\section*{Conventions}

I want the dipole moment of a singlet excited state in configuration interaction singles (CIS), defined as a field derivative of its energy, and its difference from the expectation value over the same state. I hold the nuclei fixed, take a spin-free Hamiltonian, and use a finite, real, orthonormal basis that does not depend on the field. A uniform static field $F$ along the unit vector $\mathbf u$ gives
\begin{equation}
\hat H(F)=\hat H(0)-F\hat\mu,\qquad \hat\mu=\mu_{\rm nuc}-e\sum_k \mathbf u\cdot\mathbf r_k ,
\end{equation}
with $e>0$. The one-electron matrix $\mu_{pq}=-e\langle p|\mathbf u\cdot\mathbf r|q\rangle$ thus contains the electron's charge. I define the dipole of a state of energy $E(F)$ as $-dE/dF$ at $F=0$.

The reference $\Phi$ is a closed-shell Hartree--Fock determinant of energy $E_0$, solved anew at each field. Indices $i,j$ label occupied spatial orbitals, $a,b$ virtual ones, and $p,q,r,s$ any. The integral $(pq|rs)$ is the Coulomb repulsion between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. For real matrices I write $\langle X,Y\rangle={\rm tr}(X^{\mathsf T}Y)$ and
\begin{equation}\label{G}
G[X]_{pq}=\sum_{rs}\bigl[2(pq|rs)-(pr|qs)\bigr]X_{rs}.
\end{equation}
The permutation symmetry of the integrals gives $\langle X,G[Y]\rangle=\langle G[X],Y\rangle$ and $G[X^{\mathsf T}]=G[X]^{\mathsf T}$. With $P$ the projector on the occupied orbitals and $h$ the field-free one-electron Hamiltonian, the Fock matrix and the reference energy are, apart from the constant nuclear repulsion,
\begin{equation}\label{fock}
f=h-F\mu+G[P],\qquad E_0=\langle P,\,2h-2F\mu+G[P]\rangle-F\mu_{\rm nuc}.
\end{equation}
The Hartree--Fock condition is $f_{ai}=0$. At zero field I use canonical orbitals, $f_{pq}=\varepsilon_p\delta_{pq}$.

The excited state has energy $E_I=E_0+\omega_I$. I assume that $\omega_I$ is a nondegenerate singlet root and that the matrix $M$ of Problem 3 is invertible. By the implicit function theorem the orbitals and $\omega_I$ are then smooth functions of $F$ near zero.

\section*{Problem 1. The expectation value}

Write $\omega_I$ in terms of matrices built from the CIS amplitudes, and find the expectation value of $\hat\mu$ over the CIS state.

\paragraph{Solution.}
I expand the state in normalised singlet configurations $\Phi_i^a$,
\begin{equation}
\Psi_I=\sum_{ai}t_{ai}\Phi_i^a,\qquad \sum_{ai}t_{ai}^2=1 .
\end{equation}
For any orthonormal orbitals the Slater--Condon rules give the matrix of $\hat H-E_0$ among these configurations as
\begin{equation}\label{A}
A_{ai,bj}=\delta_{ij}f_{ab}-\delta_{ab}f_{ij}+2(ai|bj)-(ab|ij),
\end{equation}
and the CIS equation is $At=\omega_I t$. I place the amplitudes in a square matrix $R$ with $R_{ai}=t_{ai}$ and all other blocks zero, and define the difference density $T=RR^{\mathsf T}-R^{\mathsf T}R$. Its blocks are
\begin{equation}
T_{ab}=\sum_i t_{ai}t_{bi},\qquad T_{ij}=-\sum_a t_{ai}t_{aj},\qquad T_{ai}=T_{ia}=0 .
\end{equation}
Contracting \eqref{A} with the amplitudes gives
\begin{equation}\label{omega}
\omega_I=\langle T,f\rangle+\langle R,G[R]\rangle .
\end{equation}
The same rules applied to the dipole operator give
\begin{equation}
\langle\Phi_i^a|\hat\mu|\Phi_j^b\rangle=\delta_{ij}\delta_{ab}\langle\Phi|\hat\mu|\Phi\rangle+\delta_{ij}\mu_{ab}-\delta_{ab}\mu_{ij},
\end{equation}
and therefore
\begin{equation}\label{unrel}
\langle\Psi_I|\hat\mu|\Psi_I\rangle-\langle\Phi|\hat\mu|\Phi\rangle={\rm tr}(\mu T).
\end{equation}
I call this the unrelaxed dipole change. For a single configuration $i\to a$ the nonzero elements of $T$ are $T_{aa}=1$ and $T_{ii}=-1$, so ${\rm tr}(\mu T)=\mu_{aa}-\mu_{ii}$. The elements $\mu_{ai}$ do not occur in \eqref{unrel}.

\section*{Problem 2. Which responses enter the derivative}

The field changes the Hamiltonian, the orbitals and the amplitudes. Decide which of these changes contribute to $dE_0/dF$ and to $d\omega_I/dF$.

\paragraph{Solution.}
Rotations among the occupied orbitals, or among the virtual ones, preserve $\Phi$ up to a sign and preserve the space spanned by the $\Phi_i^a$. They change neither $E_0$ nor $\omega_I$, so I leave them out. I write the remaining rotations as
\begin{equation}
\phi_p(x)=\sum_q\phi_q\,(e^{\kappa})_{qp},\qquad \kappa=X-X^{\mathsf T},
\end{equation}
where $X_{ai}=x_{ai}$ and the other blocks of $X$ vanish. I keep all matrices in the basis of the zero-field orbitals. Then $h$, $\mu$ and the integrals stay fixed, while each of $Y=P,R,T$ turns into $e^{\kappa}Ye^{-\kappa}$. To first order $\delta Y=[\kappa,Y]$, and in particular
\begin{equation}\label{dP}
\delta P=X+X^{\mathsf T}.
\end{equation}
From \eqref{fock}, the orbital change of the reference energy is
\begin{equation}\label{dE}
\delta E_0=2\langle\delta P,f\rangle=4\sum_{ai}x_{ai}f_{ai},
\end{equation}
which vanishes by the Hartree--Fock condition. The explicit field dependence remains, and it gives
\begin{equation}
\mu_0=-\frac{dE_0}{dF}=\mu_{\rm nuc}+2\,{\rm tr}(\mu P)=\langle\Phi|\hat\mu|\Phi\rangle .
\end{equation}
For the reference, derivative and expectation value agree.

Next I regard \eqref{omega} as a function of $F$, $x$ and $t$. Its gradient with respect to $t$ is $2At=2\omega_I t$, and normalisation requires $t^{\mathsf T}dt/dF=0$, so the amplitude response drops out. The explicit field dependence sits in $f$ and contributes $-{\rm tr}(\mu T)$. The orbitals were chosen to make $E_0$ stationary, which imposes no such condition on $\omega_I$, so I must keep their response:
\begin{equation}\label{chain}
\frac{d\omega_I}{dF}=-{\rm tr}(\mu T)+\sum_{ai}L_{ai}\frac{dx_{ai}}{dF},\qquad L_{ai}=\frac{\partial\omega_I}{\partial x_{ai}} .
\end{equation}
Thus the unrelaxed dipole change is what the field derivative gives when the orbitals are frozen. I still need the two factors in the sum.

\section*{Problem 3. The orbital response}

Find $dx_{ai}/dF$ at zero field.

\paragraph{Solution.}
The Hartree--Fock condition must hold in the rotated orbitals at each field:
\begin{equation}
\Bigl(e^{-\kappa}\bigl(h-F\mu+G[e^{\kappa}Pe^{-\kappa}]\bigr)e^{\kappa}\Bigr)_{ai}=0 .
\end{equation}
Three terms are of first order. The outer exponentials give the commutator of the zero-field Fock matrix with $\kappa$, whose $ai$ element is $(\varepsilon_a-\varepsilon_i)x_{ai}$. The change \eqref{dP} of the projector gives $G[X+X^{\mathsf T}]_{ai}$. The field gives $-F\mu_{ai}$. Writing out $G$ with \eqref{G}, I collect the first two terms as $(Mx)_{ai}$, where
\begin{equation}\label{M}
M_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+4(ai|bj)-(ab|ij)-(aj|ib).
\end{equation}
With $m$ the vector of the elements $\mu_{ai}$, I obtain the coupled-perturbed Hartree--Fock equation
\begin{equation}\label{cphf}
M\,\frac{dx}{dF}=m .
\end{equation}
The matrix $M$ is symmetric under the exchange of $ai$ with $bj$. At zero field the rotated Fock element is $(Mx)_{ai}$ to first order, so by \eqref{dE} the reference energy changes by $2x^{\mathsf T}Mx$ to second order.

\section*{Problem 4. The orbital gradient of the excitation energy}

Find $L_{ai}$ at zero field.

\paragraph{Solution.}
I vary \eqref{omega} at fixed amplitudes. The matrix $T$ rotates, $f$ changes through $P$, and $R$ rotates in both of its places:
\begin{equation}
\delta\omega_I=\langle[\kappa,T],f\rangle+\langle T,G[X+X^{\mathsf T}]\rangle+2\langle[\kappa,R],G[R]\rangle .
\end{equation}
Since $T$ is block diagonal, $[\kappa,T]$ lies in the occupied--virtual and virtual--occupied blocks, where $f$ vanishes. The first term is therefore zero. In the second I move $G$ onto the symmetric matrix $T$ and get $2\sum_{ai}x_{ai}G[T]_{ai}$.

For the third I use $XR=RX=0$, which leaves $[\kappa,R]=RX^{\mathsf T}-X^{\mathsf T}R$. This matrix has a virtual block and an occupied block,
\begin{equation}
[\kappa,R]_{ba}=\sum_i t_{bi}x_{ai},\qquad [\kappa,R]_{ij}=-\sum_a x_{ai}t_{aj}.
\end{equation}
Reading off the coefficient of $x_{ai}$, I find
\begin{equation}\label{L}
L_{ai}=2G[T]_{ai}+2\sum_b t_{bi}\,G[R]_{ba}-2\sum_j t_{aj}\,G[R]_{ij}.
\end{equation}
Each term contains a two-electron integral. For noninteracting electrons $L=0$, and the sum in \eqref{chain} disappears.

\section*{Problem 5. The relaxed dipole}

Express $\mu_I-\mu_0$ as the trace of $\mu$ with a matrix that does not depend on the field direction, and interpret the part that the expectation value lacks.

\paragraph{Solution.}
Inserting \eqref{cphf} into \eqref{chain} gives
\begin{equation}
-\frac{d\omega_I}{dF}={\rm tr}(\mu T)-L^{\mathsf T}M^{-1}m .
\end{equation}
Because $M$ is symmetric, I can let its inverse act on $L$. I define the vector $z$ and the symmetric matrix $Z$ by
\begin{equation}\label{Z}
Mz=-L,\qquad Z_{ai}=Z_{ia}=\tfrac12 z_{ai},\qquad Z_{ij}=Z_{ab}=0 .
\end{equation}
The factor $\tfrac12$ makes ${\rm tr}(\mu Z)=z^{\mathsf T}m$, and the result is
\begin{equation}\label{result}
\boxed{\;\mu_I-\mu_0=-\frac{d\omega_I}{dF}={\rm tr}(\mu T)+{\rm tr}(\mu Z)\;}
\end{equation}
I call this the relaxed dipole change. It holds for fixed nuclei, a field-independent basis, a self-consistent reference with invertible $M$, and a nondegenerate root. Neither $M$ nor $L$ contains the dipole operator, so one solution of \eqref{Z} serves all three Cartesian components. Both $T$ and $Z$ are traceless, so neither term depends on the coordinate origin.

To interpret $Z$, I add the linear change of the excitation energy to the quadratic change of the reference energy. The sum $L^{\mathsf T}x+2x^{\mathsf T}Mx$ is stationary where $L+4Mx=0$, that is, at $x=z/4$. By \eqref{dP} this rotation changes the spin-summed reference density $2P$ by $2(X+X^{\mathsf T})=Z$. So $Z$ is the linear relaxation of the reference density under the orbital force $-L$ that the excitation exerts. It occupies the blocks in which $T$ is zero.

\section*{Problem 6. A carbonyl model}

Set up a three-orbital model of a C=O group, the unit found in acetone and in the process gas carbonyl fluoride. Find its Hartree--Fock condition and its $n\to\pi^*$ excitation energy in a field along the bond.

\paragraph{Solution.}
All parameters in this model are assumed, and its results are the model's. I put oxygen at the origin and carbon at $d\,\mathbf u$, so a positive field points from O to C. The basis consists of two orbitals $p_C$ and $p_O$, odd under reflection in the molecular plane, and an oxygen lone-pair orbital $n$, even under it. There are four electrons, and the core charges are $+e$ on carbon and $+3e$ on oxygen. Hence $\mu_{\rm nuc}=ed$. I take $\mu_{CC}=-ed$ and set the other dipole elements to zero.

The repulsion $(pp|qq)$ is $U$ for orbitals on the same atom and $V$ for orbitals on different atoms, and I abbreviate $W=U-V$. The exchange integral $(nO|nO)$ and its permutations equal $K$. The remaining two-electron integrals vanish. The nonzero one-electron elements are $h_{CO}=h_{OC}=-\beta$ and $h_{CC}=\Delta+2W-K$, which defines the offset $\Delta$. I require $\beta,\Delta,W>0$ and $0\le K<2\beta$.

The occupied orbitals are $n$ and $\pi$, and the virtual orbital is $\pi^*$:
\begin{equation}
\pi=\sin\theta\,p_C+\cos\theta\,p_O,\qquad \pi^*=\cos\theta\,p_C-\sin\theta\,p_O ,
\end{equation}
with $0<\theta<\pi/2$. Since $d\pi/d\theta=\pi^*$, a change of $\theta$ is the rotation $x_{\pi^*\pi}$. With $c=\cos2\theta$ and $s=\sin2\theta$, the projector has $P_{CC}=(1-c)/2$, $P_{OO}=(1+c)/2$, $P_{CO}=s/2$ and $P_{nn}=1$. The ground-state dipole is then $\mu_0=edc$, and \eqref{fock} gives
\begin{equation}
\begin{aligned}
f_{CC}&=\Delta+edF+2W-K+\tfrac12U(1-c)+V(3+c),\\
f_{OO}&=\tfrac12U(5+c)-K+V(1-c),\\
f_{nn}&=U(2+c)-\tfrac12K(1+c)+V(1-c),\\
f_{CO}&=-\beta-\tfrac12Vs .
\end{aligned}
\end{equation}
The field preserves the reflection symmetry, so $f_{\pi^*n}=0$. The other Hartree--Fock condition is
\begin{equation}
f_{\pi^*\pi}=\tfrac12s\,(f_{CC}-f_{OO})+c\,f_{CO}=\tfrac12s\,(\Delta+edF-Wc)-\beta c=0 ,
\end{equation}
or
\begin{equation}\label{scf}
\Delta+edF=Wc+\frac{2\beta c}{\sqrt{1-c^2}} .
\end{equation}
The right side rises monotonically from $-\infty$ to $\infty$ on $-1<c<1$. The solution is therefore unique, and $c>0$ at zero field.

The configurations $n\to\pi^*$ and $\pi\to\pi^*$ have opposite reflection symmetry, so each is a CIS eigenvector by itself. For the first, \eqref{A} gives
\begin{equation}
\omega_I=f_{\pi^*\pi^*}-f_{nn}+2(\pi^*n|\pi^*n)-(\pi^*\pi^*|nn).
\end{equation}
Here $f_{\pi^*\pi^*}=\tfrac12(1+c)f_{CC}+\tfrac12(1-c)f_{OO}-sf_{CO}$, and the integrals are $(\pi^*n|\pi^*n)=K(1-c)/2$ and $(\pi^*\pi^*|nn)=(U+V-Wc)/2$. Collecting terms, I obtain for any $\theta$
\begin{equation}\label{wmodel}
\omega_I=\tfrac12(\Delta+edF-Wc)(1+c)+\beta s+\tfrac12K(1-c).
\end{equation}

\section*{Problem 7. Both dipoles of the model}

Evaluate the two terms of \eqref{result} for the $n\to\pi^*$ state, and compare their signs and sizes.

\paragraph{Solution.}
The state is a single configuration, so
\begin{equation}\label{muT}
{\rm tr}(\mu T)=\mu_{\pi^*\pi^*}-\mu_{nn}=-\tfrac12ed\,(1+c).
\end{equation}
By symmetry $M$ is diagonal in the two rotations and $L_{\pi^*n}=0$. The element of $M$ for the $\pi^*n$ rotation is $\omega_I+K(1-c)/2$, which is positive when $\omega_I$ is. Hence $z_{\pi^*n}=0$, and from here on $M$, $L$ and $z$ denote the $\pi^*\pi$ components.

At zero field, \eqref{scf} gives the orbital gap
\begin{equation}
\varepsilon_{\pi^*}-\varepsilon_\pi=c\,(f_{CC}-f_{OO})-2sf_{CO}=\frac{2\beta}{s}+V .
\end{equation}
With $(\pi^*\pi|\pi^*\pi)=Ws^2/2$ and $(\pi^*\pi^*|\pi\pi)=V+Ws^2/2$, equation \eqref{A} puts the $\pi\to\pi^*$ root at $2\beta/s+Ws^2/2$, and \eqref{M} becomes
\begin{equation}
M=\frac{2\beta}{s}+Ws^2>0 .
\end{equation}
In \eqref{L} the middle term vanishes because $t_{\pi^*\pi}=0$. The other two give
\begin{equation}
L=2G[T]_{\pi^*\pi}-2G[R]_{\pi n}=2(\pi^*\pi|\pi^*\pi^*)-2(\pi^*\pi|nn)-2(\pi^*n|\pi n).
\end{equation}
These three integrals are $Wsc/2$, $-Ws/2$ and $-Ks/2$, so
\begin{equation}
L=s\,[W(1+c)+K].
\end{equation}
As a check I differentiate \eqref{wmodel} directly and find $\partial\omega_I/\partial\theta=-s\Delta+2\beta c+Ws(1+2c)+Ks$. Eliminating $\Delta$ with \eqref{scf} returns the same $L$.

Now $z=-L/M$ and $\mu_{\pi^*\pi}=-eds/2$, so
\begin{equation}\label{muZ}
{\rm tr}(\mu Z)=\frac{ed}{2}\,\frac{s^3[W(1+c)+K]}{2\beta+Ws^3}.
\end{equation}
The excitation carries electronic charge from oxygen to carbon. Since $z<0$, the relaxation lowers $\theta$ and moves the $\pi$ pair toward oxygen. Dividing \eqref{muZ} by \eqref{muT}, I can write
\begin{equation}
\mu_I-\mu_0=(1-\rho)\,{\rm tr}(\mu T),\qquad \rho=\frac{Ws^3+Ks(1-c)}{2\beta+Ws^3}.
\end{equation}
Because $s(1-c)<1$ and $K<2\beta$, it follows that $0<\rho<1$. In this model relaxation reduces the dipole change and preserves its sign.

The relaxed density $2P+T+Z$ has, in the $\pi,\pi^*$ block, diagonal elements 2 and 1 and off-diagonal element $z/2$. Its larger eigenvalue is
\begin{equation}
\lambda=\tfrac12\bigl(3+\sqrt{1+z^2}\bigr)>2 .
\end{equation}
A spatial orbital holds at most two electrons, so this matrix, which yields the field derivative, is not the one-particle density of any wavefunction.

\section*{Problem 8. The Stark shift of the $n\to\pi^*$ line}

Take the assumed values $d=1.2$~\AA, $\beta=2.5$~eV, $\Delta=5$~eV, $U=15$~eV, $V=9$~eV and $K=0.5$~eV for an acetone-like carbonyl group of fixed orientation. Find the linear Stark shift in a field of 0.1~V/nm pointing from O to C, with and without relaxation. Check it by solving the model in the field.

\paragraph{Solution.}
At zero field \eqref{scf} gives $c=0.433$ and $s=0.901$, so $\mu_0=2.50$~D. The $n\to\pi^*$ energy is 4.12~eV and the $\pi\to\pi^*$ energy is 7.98~eV. The root is thus positive and nondegenerate, and the premises of \eqref{result} are met.

I find $M=10.4$~eV and $L=8.20$~eV, hence $z=-0.787$ and $\lambda=2.14$. Equations \eqref{muT} and \eqref{muZ} give
\begin{equation}
{\rm tr}(\mu T)=-4.13\ {\rm D},\qquad {\rm tr}(\mu Z)=2.04\ {\rm D},
\end{equation}
so relaxation cancels the fraction $\rho=0.495$ of the unrelaxed change. The linear Stark shift is $\delta\omega_I=-(\mu_I-\mu_0)F$, and the two treatments compare as follows.

\begin{center}
\begin{tabular}{lccc}
 & $\mu_I-\mu_0$ (D) & $\mu_I$ (D) & $\delta\omega_I$ (meV)\\
\hline
unrelaxed & $-4.13$ & $-1.63$ & $8.60$\\
relaxed & $-2.09$ & $0.41$ & $4.34$
\end{tabular}
\end{center}

Both shifts are to higher energy. The two excited-state dipoles, however, point in opposite directions: the expectation value is antiparallel to the ground-state dipole, and the field derivative is parallel to it.

For the check I solve \eqref{scf} at $+F$ and at $-F$ and insert each solution in \eqref{wmodel}. The line moves by $4.346$~meV and $-4.339$~meV, respectively. Half the difference of these shifts removes the even orders in the field and equals 4.342~meV, which agrees with the 4.342~meV from \eqref{result}. The linear Stark shift of the model's CIS line is therefore set by ${\rm tr}(\mu T)+{\rm tr}(\mu Z)$, and the expectation value over the CIS state overestimates it by a factor of 1.98.

At zero field the curve $\omega_I(F)-\omega_I(0)$ is tangent to the relaxed line $-F\,[{\rm tr}(\mu T)+{\rm tr}(\mu Z)]$, while the unrelaxed line $-F\,{\rm tr}(\mu T)$ crosses it with about twice the slope. I obtain the curve by solving \eqref{scf} at each field and inserting the solution in \eqref{wmodel}, with $d$, $\beta$, $\Delta$, $U$, $V$ and $K$ fixed at their assumed values. In strong fields of either sign the higher orders lift it slightly above the relaxed line.

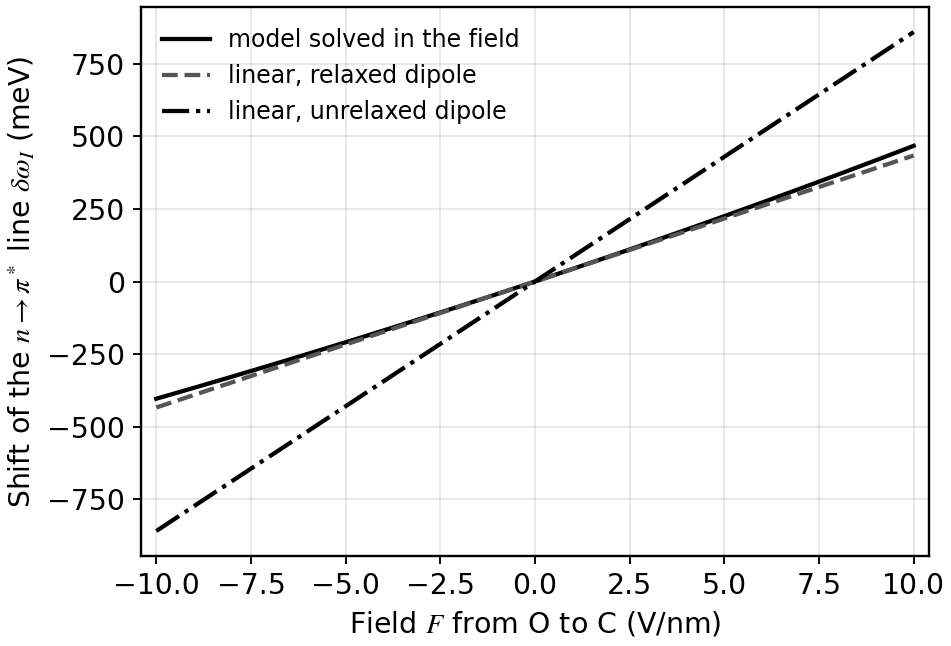

